Lecturer: A disc layer of Ag-In-Sb-Te, d = 20 nm thick, lies between two ZnS-SiO₂ films held at T₀ = 300 K. A pulse ends at t = 0 and leaves the layer molten at a uniform Tᵢ = 1000 K. We model this stack with assumed parameters: conductivity k = 1 W/(m K), heat capacity per volume c = 1.5 × 10⁶ J/(m³ K), and boundary resistance R_b = 2.0 × 10⁻⁸ m² K/W at each face. Find the decay time τ of the layer's excess temperature, its limits for perfect contacts and for a boundary-limited layer, and the quench time t_q at which the midplane reaches T_q = 450 K.

Student: A freezing melt gives off latent heat. Where is that in the data?

Lecturer: We take the melt to supercool without crystallising, so none is released. We also take k, c and R_b as constant, Fourier's law as valid in the layer, and the heat flow as directed along the normal z alone. The results belong to this model, not to the real materials.

Student: Then the diffusivity is D = k/c = 6.67 × 10⁻⁷ m²/s, and τ = d²/(π²D). Why go further?

Lecturer: That formula puts the faces at T₀. A boundary resistance is the temperature jump across an interface divided by the heat flux through it, so a face that gives off heat is hotter than its film. With θ = T − T₀ and z measured from the midplane,

∂θ/∂t = D ∂²θ/∂z²,

−k ∂θ/∂z = θ/R_b at z = d/2,

with the mirror condition at z = −d/2. The initial state is even in z, so try θ ∝ cos(2xz/d) exp(−t/τ). The heat equation gives

τ = d²/(4Dx²).

The boundary condition gives (2kx/d) sin x = (cos x)/R_b, that is,

x tan x = B, with B = d/(2kR_b).

Student: That has infinitely many roots. Which one do you mean?

Lecturer: The positive roots xₙ lie one in each interval from (n − 1)π to (n − 1)π + π/2, for n = 1, 2, … Each has its own decay time τₙ. The first decays most slowly, and τ means τ₁. Here

B = (2.0 × 10⁻⁸ m)/(2 × 1 W/(m K) × 2.0 × 10⁻⁸ m² K/W) = 0.500,

and solving numerically gives x₁ = 0.6533. Hence

τ = (2.0 × 10⁻⁸ m)²/(4 × 6.67 × 10⁻⁷ m²/s × 0.6533²) = 0.351 ns.

Student: And where has my formula gone?

Lecturer: It is the limit of perfect contacts. As B → ∞, x₁ → π/2 and

τ → d²/(π²D) = 0.0608 ns.

For a boundary-limited layer B → 0, so x₁²/B → 1 and

τ → c d R_b/2 = 0.300 ns.

This is the heat capacity per area, cd, times the resistance of two interfaces in parallel. Since x₁ < π/2 and x₁² < x₁ tan x₁ = B, the decay time exceeds both limiting values. Yours is too short by a factor of 5.8.

Solving x tan x = B for each R_b, with d = 20 nm, k = 1 W/(m K) and c = 1.5 × 10⁶ J/(m³ K) held fixed, gives the decay time τ plotted here with its two limits. The curve stays above both and passes from one to the other around their crossing at R_b = 2d/(π²k) = 4.1 × 10⁻⁹ m² K/W. Our assumed R_b = 2.0 × 10⁻⁸ m² K/W lies on the boundary-limited side.

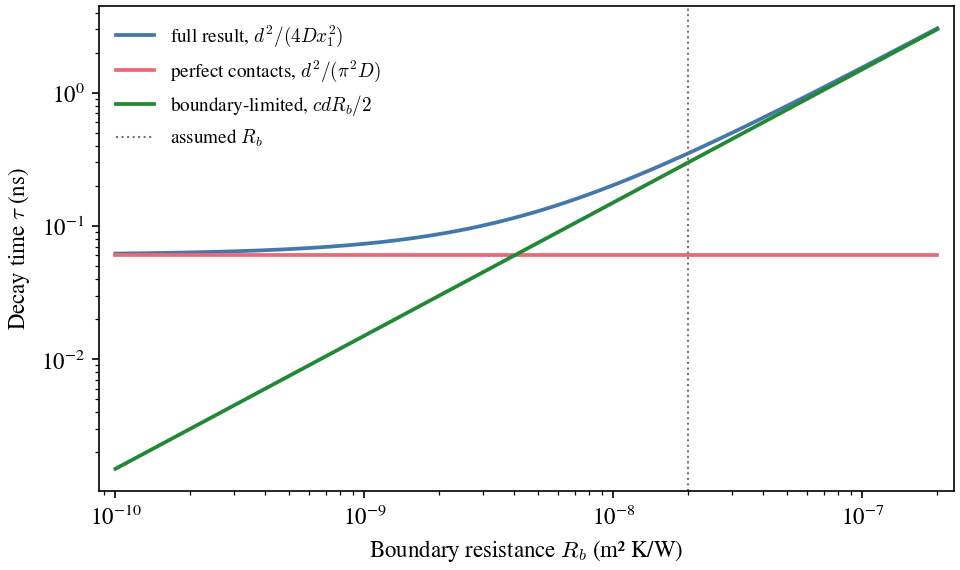

Student: But the layer starts uniform, and a cosine isn't uniform. How can one mode give the quench time?

Lecturer: Start with all of them. By the Sturm–Liouville theorem the modes are orthogonal and complete for even profiles. With u = 2z/d,

θ = (Tᵢ − T₀) Σ Aₙ cos(xₙu) exp(−t/τₙ).

Projecting the uniform profile on each mode, with integrals over u from 0 to 1, gives

Aₙ = ∫cos(xₙu) du / ∫cos²(xₙu) du = 2 sin xₙ/(xₙ + sin xₙ cos xₙ).

So A₁ = 1.070. Keeping the first mode at u = 0,

t_q = τ ln[A₁(Tᵢ − T₀)/(T_q − T₀)]
= 0.351 ns × ln(1.070 × 700 K/150 K) = 0.565 ns.

Student: You dropped infinitely many terms without checking them.

Lecturer: We can bound them. For n ≥ 2, xₙ > (n − 1)π and sin xₙ cos xₙ > 0, so |Aₙ| < 2/π. Also t/τₙ > (n − 1)s, where s = 4π²Dt/d². Summing the geometric series, the dropped terms total less than (2/π)/(exp(s) − 1) in units of Tᵢ − T₀. At t_q we have s = 37.2, and the bound is 4.5 × 10⁻¹⁷.

Student: To halve τ, couldn't I just double k?

Lecturer: That also halves B and lowers x₁, so τ falls merely to 0.325 ns. Halving R_b instead gives 0.203 ns. The interfaces matter more because, in the first mode, the fraction cos x₁ = 0.794 of the midplane's excess temperature drops across them.

Student: I still object to films that stay at T₀ while they carry the heat away.

Lecturer: Then hold just their outer faces at T₀, and give each an assumed thickness h = 10 nm, an assumed conductivity k_f = 0.5 W/(m K) and zero heat capacity. The flux q leaving the layer now crosses the film unchanged and adds a temperature drop qh/k_f. The derivation stands with R_b replaced by

R_b + h/k_f = 4.0 × 10⁻⁸ m² K/W.

Then B = 0.250, x₁ = 0.4801 and A₁ = 1.038, giving τ = 0.651 ns and t_q = 1.03 ns, against t_q = 0.565 ns with the films held at T₀.